# A minimum that belongs to the smearing

Test system: three nuclei of charge 6, 1 and 1 with a fixed, neutralizing model electron density in a periodic cell. Each nucleus is smeared into a Gaussian of width $a_I$ so that a grid can hold it. I want the classical electrostatic energy of the *point* nuclei.

The blue curve, the raw Poisson energy, has a shallow minimum near $a_1 = 1.1$ bohr. But $a_1$ is my choice, not a property of the system. What is being balanced there?

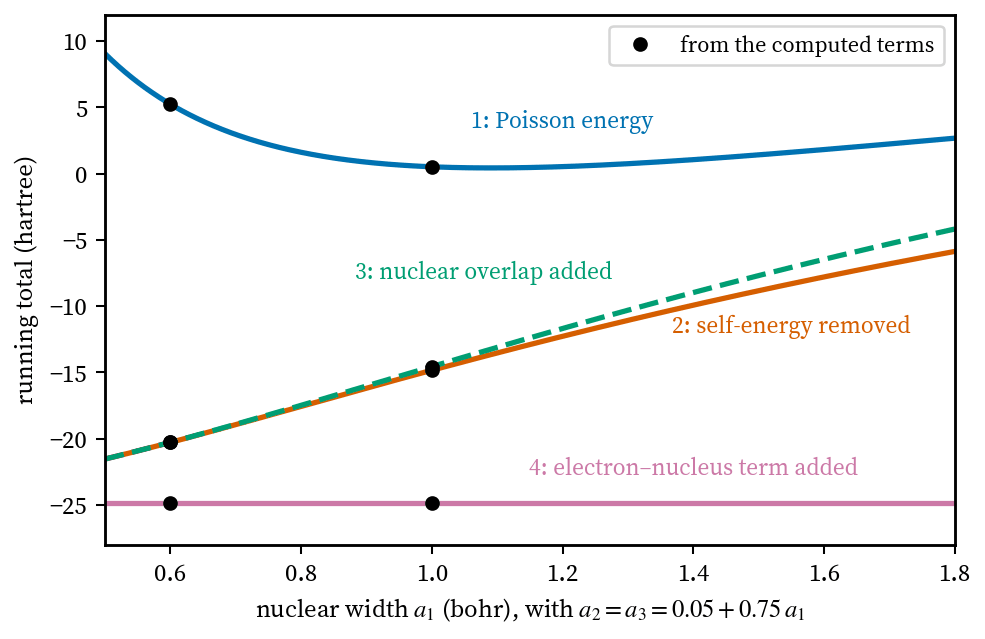

## Slope against slope

Blue to orange removes each Gaussian's energy in its own field, in total

$$E_{\rm self}=\frac{1}{\sqrt{2\pi}}\left(\frac{36}{a_1}+\frac{2}{a_2}\right).$$

Blue is therefore orange plus $E_{\rm self}$, and it levels out where orange climbs as fast as $E_{\rm self}$ falls. At $a_1=1.1$, $a_2=0.875$:

$$-\frac{dE_{\rm self}}{da_1}=\frac{1}{2.507}\left(\frac{36}{1.1^2}+\frac{2\times0.75}{0.875^2}\right)\approx 12.7\ \text{hartree/bohr}.$$

Between 0.8 and 1.4 bohr, orange climbs by about 7.5 hartree, or 12.5 hartree/bohr. The slopes match.

## Why orange climbs

Follow the dashed line from the left until it parts from orange. From there on, the Gaussians overlap enough to show: smeared nuclei repel each other too weakly, and the correction is positive. It makes the climb steeper, so it can't be the cause.

That leaves the drop from dashed to pink. Electrons inside a smeared nucleus are attracted too weakly, and between the two sets of dots this deficit more than doubles. So the blue minimum sets shrinking self-energy against growing lost attraction. Neither belongs to point nuclei.

The curves are closed formulas anchored to the known total, so pink is flat by construction. The real test is its two black dots, each from its own Poisson solve: blue differs by almost 5 hartree between those widths, yet the dots end at the same height. Read the energy there, not at the bottom of the blue curve.